# Finite film thickness in diffusion from a polysilicon source

## Statement

A polysilicon film, uniformly doped to the concentration $C_p$, lies in perfect contact with a silicon wafer that is initially free of the dopant. The diffusivities $D_p$ in the film and $D_s$ in the wafer are constant, and the concentrations on the two sides of the interface keep the ratio $m=c_p/c_s$. If the film is infinitely thick, $c_s$ has the same value at all times $t>0$:

$$c_0=\frac{C_p}{m+r},\qquad r=\sqrt{\frac{D_s}{D_p}}. \tag{1}$$

The assumption examined here is the infinite thickness. For a film of thickness $L$ whose outer face passes no dopant, the silicon-side concentration falls below $c_0$ by a fraction $\delta$ that depends on time:

$$c_s(t)=c_0(1-\delta),\qquad \delta=(1-\rho)\sum_{n=1}^{\infty}\rho^{\,n-1}\operatorname{erfc}(n\lambda), \tag{2}$$

where

$$\lambda=\frac{L}{\sqrt{D_pt}},\qquad \rho=\frac{m-r}{m+r}.$$

The first correction is the term $n=1$,

$$\delta_1=\frac{2r}{m+r}\operatorname{erfc}\!\left(\frac{L}{\sqrt{D_pt}}\right), \tag{3}$$

and the remaining terms obey

$$\frac{\lvert\delta-\delta_1\rvert}{\delta_1}\le\frac{\eta}{1-\eta},\qquad \eta=\lvert\rho\rvert\,e^{-3\lambda^2}. \tag{4}$$

In a model of phosphorus diffusing for 1800 s from a 150 nm film into a solar-cell wafer, with the assumed parameters listed in the last section, $\delta_1$ is 2.07 % and the full deficit $\delta$ is 2.09 %. For a 20 nm film the same model gives a deficit of 40.9 %.

## Premises

The coordinate $x$ is normal to the interface, which lies at $x=0$, and the wafer occupies $x>0$. The dopant concentration is $u(x,t)$ in the film and $v(x,t)$ in the wafer, so that $c_p=u(0,t)$ and $c_s=v(0,t)$. Fluxes count as positive toward the wafer.

1. Each region is a homogeneous medium obeying Fick's law, $\partial_tu=D_p\,\partial_x^2u$ and $\partial_tv=D_s\,\partial_x^2v$, with constant positive diffusivities. In the film, $u$ counts the dopant in grains and grain boundaries together per unit volume, and $D_p$ is the effective diffusivity of that total.
2. At $t=0$, $u=C_p$ and $v=0$. The wafer is semi-infinite, with $v\to0$ as $x\to\infty$.
3. The interface is stationary and stores no dopant. At $x=0$, $u=mv$ with constant $m>0$, and $D_p\,\partial_xu=D_s\,\partial_xv$.
4. The film extends to $x\to-\infty$, where $u\to C_p$.

Equation (1) rests on premises 1 to 4. Equations (2) to (4) rest on premises 1 to 3 and on the following replacement for premise 4: the film occupies $-L<x<0$, and its outer face is sealed, so that $\partial_xu=0$ at $x=-L$.

## Where the thickness enters

Under premise 4 the problem contains no fixed length. The functions

$$u=C_p-(C_p-mc_0)\operatorname{erfc}\!\left(\frac{-x}{2\sqrt{D_pt}}\right),\qquad v=c_0\operatorname{erfc}\!\left(\frac{x}{2\sqrt{D_st}}\right)$$

satisfy the diffusion equations, the initial values, the conditions at infinity and the partition condition for any constant $c_0$. Their fluxes are

$$J_p=(C_p-mc_0)\sqrt{\frac{D_p}{\pi t}}\;e^{-x^2/4D_pt},\qquad J_s=c_0\sqrt{\frac{D_s}{\pi t}}\;e^{-x^2/4D_st}. \tag{5}$$

At $x=0$ both fall as $t^{-1/2}$. Time therefore cancels from the flux condition, which becomes $(C_p-mc_0)\sqrt{D_p}=c_0\sqrt{D_s}$ and gives (1).

Premise 4 was used in choosing $u$, whose depleted zone widens as $\sqrt{D_pt}$ without meeting a boundary. By (5), this solution carries across the plane $x=-L$ the flux

$$J_p(-L,t)=J_p(0,t)\,e^{-\lambda^2/4}. \tag{6}$$

A sealed film of thickness $L$ has no material beyond that plane to supply this flux. The correction is the response of the interface to the missing supply.

## Proof of the series

Let $U(x,s)$ and $V(x,s)$ be the Laplace transforms of $u$ and $v$ with respect to time, for $s>0$, and put $q_p=\sqrt{s/D_p}$ and $q_s=\sqrt{s/D_s}$. The diffusion equations with their initial values become $sU-C_p=D_pU''$ and $sV=D_sV''$. The solutions with zero slope at the outer face and with decay into the wafer are

$$U=\frac{C_p}{s}+A\cosh\bigl[q_p(x+L)\bigr],\qquad V=B\,e^{-q_sx}.$$

Here $B$ is the transform of $c_s(t)$. The two interface conditions read

$$\frac{C_p}{s}+A\cosh(q_pL)=mB,\qquad D_pq_pA\sinh(q_pL)=-D_sq_sB.$$

Since $D_sq_s/(D_pq_p)=r$, the second condition gives $A=-rB/\sinh(q_pL)$. Substitution in the first gives

$$B=\frac{C_p}{s\,\bigl[m+r\coth(q_pL)\bigr]}. \tag{7}$$

The thickness appears in one place, the factor $\coth(q_pL)$. Premise 4 replaces this factor by 1, which makes $B=c_0/s$, the transform of the constant (1).

To keep the thickness, write $E=e^{-2q_pL}$, so that $\coth(q_pL)=(1+E)/(1-E)$. Then

$$B=\frac{c_0}{s}\,\frac{1-E}{1-\rho E}=\frac{c_0}{s}\left[1-(1-\rho)\sum_{n=1}^{\infty}\rho^{\,n-1}E^n\right]. \tag{8}$$

The geometric series converges because positive $m$ and $r$ make $\lvert\rho\rvert<1$. Each term of $V=Be^{-q_sx}$ now has the form $e^{-k\sqrt s}/s$, which is the transform of $\operatorname{erfc}\bigl(k/2\sqrt t\bigr)$, with $k=x/\sqrt{D_s}+2nL/\sqrt{D_p}$. These complementary error functions lie between 0 and 1, so the inverted series converges absolutely and uniformly, and inversion term by term is permitted. With $\xi=x/(2\sqrt{D_st})$, the profile in the wafer is

$$v=c_0\left[\operatorname{erfc}\xi-(1-\rho)\sum_{n=1}^{\infty}\rho^{\,n-1}\operatorname{erfc}(\xi+n\lambda)\right]. \tag{9}$$

Setting $x=0$ proves (2). The identity $1-\rho=2r/(m+r)$ turns its first term into (3).

The factor $E^n=e^{-2nLq_p}$ describes diffusion over a distance $2nL$ in the film, that is, $n$ round trips between the interface and the outer face. The first correction is thus the depletion that has reached the outer face and returned once. Each further round trip includes a reflection at the interface and contributes a factor $\rho$.

## Sign and bound of the remainder

For $\rho>0$, that is $m>r$, all terms of (2) are positive, so $\delta>\delta_1$. Each term grows as $\lambda$ decreases, and $c_s$ therefore falls monotonically with time. For $\rho=0$ the series ends after its first term. For $\rho<0$ the terms alternate in sign and decrease in magnitude, so $0<\delta<\delta_1$. In all three cases the finite film gives $c_s<c_0$.

For the bound, shift the integration variable in the definition of the complementary error function:

$$g(z)\equiv e^{z^2}\operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_0^\infty e^{-y^2-2zy}\,dy. \tag{10}$$

The integrand decreases with $z$, so $g$ decreases. For $a\ge0$ it follows that

$$\operatorname{erfc}(z+a)\le e^{-a^2-2az}\operatorname{erfc}z. \tag{11}$$

The choice $z=\lambda$, $a=(n-1)\lambda$ gives $\operatorname{erfc}(n\lambda)\le e^{-(n^2-1)\lambda^2}\operatorname{erfc}\lambda$. For $n\ge2$ one has $n^2-1\ge3(n-1)$, so the magnitude of the $n$th term of (2) is at most $\delta_1\eta^{\,n-1}$. Summing this geometric series from $n=2$ proves (4).

The choice $z=0$, $a=\lambda$ gives $\delta_1\le(1-\rho)\,e^{-\lambda^2}$. The exponential here is the fourth power of the one in (6), because the round trip doubles the distance. At short times it vanishes faster than any power of $t$, so an expansion of $c_s$ in powers of $\sqrt{D_pt}/L$ would yield (1) and no correction.

## Dose and junction depth

The dose in the wafer is $Q=\int_0^\infty v\,dx$. Define

$$\operatorname{ierfc}z=\int_z^\infty\operatorname{erfc}y\,dy=\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}z.$$

Integration of (9) gives $Q=Q_0(1-\delta_Q)$, with

$$Q_0=2c_0\sqrt{\frac{D_st}{\pi}},\qquad \delta_Q=\sqrt\pi\,(1-\rho)\sum_{n=1}^{\infty}\rho^{\,n-1}\operatorname{ierfc}(n\lambda). \tag{12}$$

Here $Q_0$ is the dose delivered by an infinitely thick film.

Let the diffusing dopant be a donor, and let the wafer contain a uniform, immobile acceptor concentration $N_B<c_0$ that does not affect the diffusion. The junction lies where $v=N_B$. For the thick film its depth is $x_j=2\xi_0\sqrt{D_st}$, with $\operatorname{erfc}\xi_0=N_B/c_0$. Keep the term $n=1$ of (9) and linearise about $\xi_0$, where the slope of $\operatorname{erfc}\xi$ is $-2e^{-\xi_0^2}/\sqrt\pi$. To first order in the correction, the junction moves by

$$\Delta x_j=-\sqrt{\pi D_st}\;(1-\rho)\,e^{\xi_0^2}\operatorname{erfc}(\xi_0+\lambda). \tag{13}$$

By (11), the first correction at depth $\xi$, relative to the thick-film profile, is at most $(1-\rho)e^{-\lambda^2-2\xi\lambda}$. This bound decreases exponentially with depth.

## Two limits in which all terms contribute

The weights $(1-\rho)\rho^{\,n-1}$ sum to 1, so (2) can be written as

$$c_s=c_0(1-\rho)\sum_{n=1}^{\infty}\rho^{\,n-1}\operatorname{erf}(n\lambda). \tag{14}$$

**Long times.** Let $\lambda\to0$ at fixed $\rho$. The ratio $\operatorname{erf}(n\lambda)/\lambda$ tends to $2n/\sqrt\pi$ and is bounded by that value, so the limit can be taken under the sum. With $\sum_{n\ge1} n\rho^{\,n-1}=(1-\rho)^{-2}$,

$$c_s\simeq\frac{2c_0\lambda}{\sqrt\pi\,(1-\rho)}=\frac{C_pL}{\sqrt{\pi D_st}}. \tag{15}$$

This is the surface concentration of a Gaussian drive-in profile containing the film's whole initial dose $C_pL$. Both $m$ and $D_p$ have dropped out.

**Well-mixed film.** Let $D_p\to\infty$ at fixed $L$, $t$, $D_s$ and $m$. Then $r$ and $\lambda$ tend to zero together, while

$$\beta=\frac{r}{m\lambda}=\frac{\sqrt{D_st}}{mL}$$

stays fixed. With $y=n\lambda$, one has $c_0\to C_p/m$, $(1-\rho)/\lambda\to2\beta$ and $\rho^{\,n-1}\to e^{-2\beta y}$. The series (14) becomes a Riemann sum of step $\lambda$. Its limit, integrated by parts and compared with (10), is

$$c_s=\frac{C_p}{m}\,2\beta\int_0^\infty e^{-2\beta y}\operatorname{erf}y\,dy=\frac{C_p}{m}\,e^{\beta^2}\operatorname{erfc}\beta. \tag{16}$$

To first order in $\beta$ the deficit is $2\beta/\sqrt\pi=Q_0/(C_pL)$, the fraction of the initial dose that has left the film. A film much thinner than its own diffusion length therefore still obeys (1) to within a relative error of order $\beta$, provided $\beta\ll1$.

## Size of the correction for phosphorus in a solar-cell wafer

Take a sealed phosphorus-doped film with $L$ = 150 nm on a p-type wafer, annealed at constant temperature for $t$ = 1800 s. The following parameters are assumed, and all results below belong to this model:

- initial phosphorus concentration in the film, $C_p$ = 2 × 10²⁰ cm⁻³;
- effective diffusivity in the film, $D_p$ = 10⁻¹³ cm²/s;
- diffusivity in the wafer, $D_s$ = 4 × 10⁻¹⁵ cm²/s;
- partition ratio, $m$ = 2;
- acceptor concentration in the wafer, $N_B$ = 10¹⁶ cm⁻³.

These values give $r$ = 0.200 and $\rho$ = 0.818. The diffusion lengths are $\sqrt{D_pt}$ = 134 nm and $\sqrt{D_st}$ = 26.8 nm, so $\lambda$ = 1.12. The thick-film value (1) is $c_0$ = 9.09 × 10¹⁹ cm⁻³.

By (6), the thick-film solution carries 73.2 % of its interface flux across the plane of the outer face at the end of the anneal. The effect at the interface is much smaller. With $1-\rho$ = 0.182 and $\operatorname{erfc}\lambda$ = 0.114, equation (3) gives $\delta_1$ = 2.07 %. By (4), the later terms add at most 1.96 % of $\delta_1$. Their summation gives $\delta$ = 2.09 % and $c_s$ = 8.90 × 10¹⁹ cm⁻³.

The dose and the junction depth change by smaller fractions than $c_s$. The thick-film dose is $Q_0$ = 2.75 × 10¹⁴ cm⁻², and (12) lowers it by 1.12 %. The thick-film junction depth is 147 nm, and (13) reduces it by a fraction 5.3 × 10⁻⁶.

The table gives the results for several thicknesses under the same anneal.

| $L$ (nm) | $\lambda$ | $\delta_1$ (%) | $\delta$ (%) | $(\delta-\delta_1)/\delta_1$ | Bound (4) | $c_s$ (cm⁻³) |
|---|---|---|---|---|---|---|
| 300 | 2.24 | 0.0285 | 0.0285 | 1.3 × 10⁻⁷ | 2.5 × 10⁻⁷ | 9.09 × 10¹⁹ |
| 150 | 1.12 | 2.07 | 2.09 | 0.011 | 0.020 | 8.90 × 10¹⁹ |
| 100 | 0.745 | 5.31 | 5.85 | 0.10 | 0.18 | 8.56 × 10¹⁹ |
| 50 | 0.373 | 10.9 | 17.0 | 0.57 | 1.2 | 7.54 × 10¹⁹ |
| 20 | 0.149 | 15.1 | 40.9 | 1.7 | 3.3 | 5.37 × 10¹⁹ |

For the 20 nm film the first correction supplies less than half of the deficit. There $\beta$ = 0.671, and the well-mixed formula (16) gives 5.376 × 10¹⁹ cm⁻³, against 5.375 × 10¹⁹ cm⁻³ from the series. Although $c_s$ is lower than $c_0$ by 40.9 %, solving $v=N_B$ with the full profile (9) puts the junction at 146 nm, less than 1 % short of the thick-film depth.

The plot below shows $c_s/c_0$ against the film thickness for the same 1800 s anneal and the assumed parameters, comparing the full series (2) with the first correction (3) and the well-mixed formula (16). The first correction follows the series for thick films, but for thin ones it tends to $\rho$ = 0.818 while the series keeps falling. The well-mixed formula follows the series for thin films and fails for thick ones, where it rises above $c_0$ toward $C_p/m$.

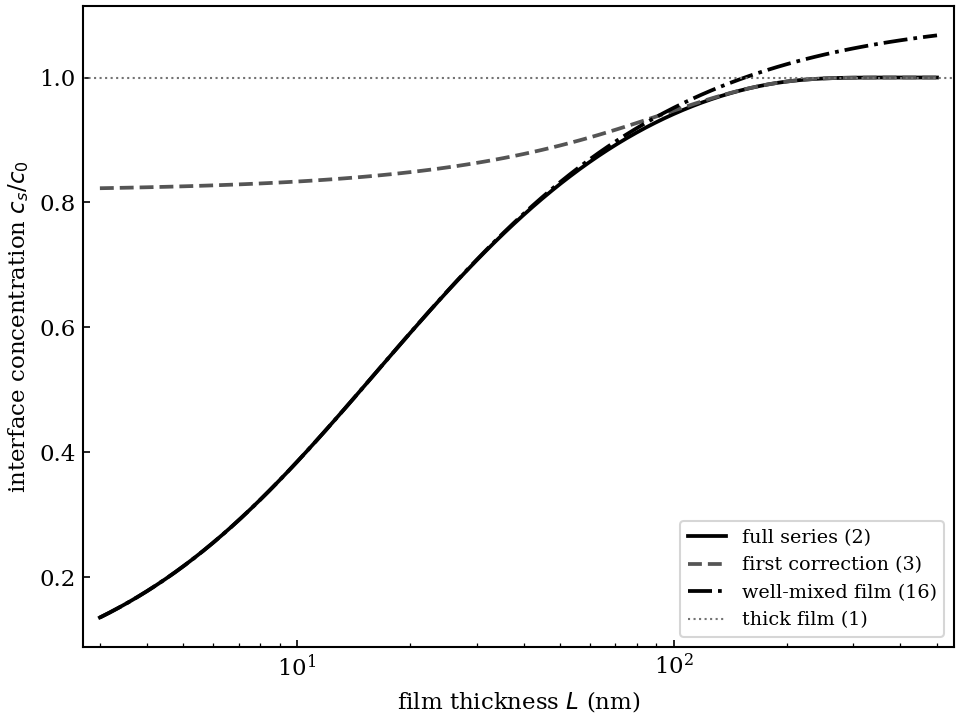

Since $\rho>0$ in this model, $\delta$ decreases monotonically with $\lambda$, and a tolerance on $c_s$ fixes a single threshold. By (2), the deficit stays below 1 % when $\lambda$ exceeds 1.36. For the 1800 s anneal this requires a film thicker than 182 nm; for the 150 nm film it requires an anneal shorter than 1220 s.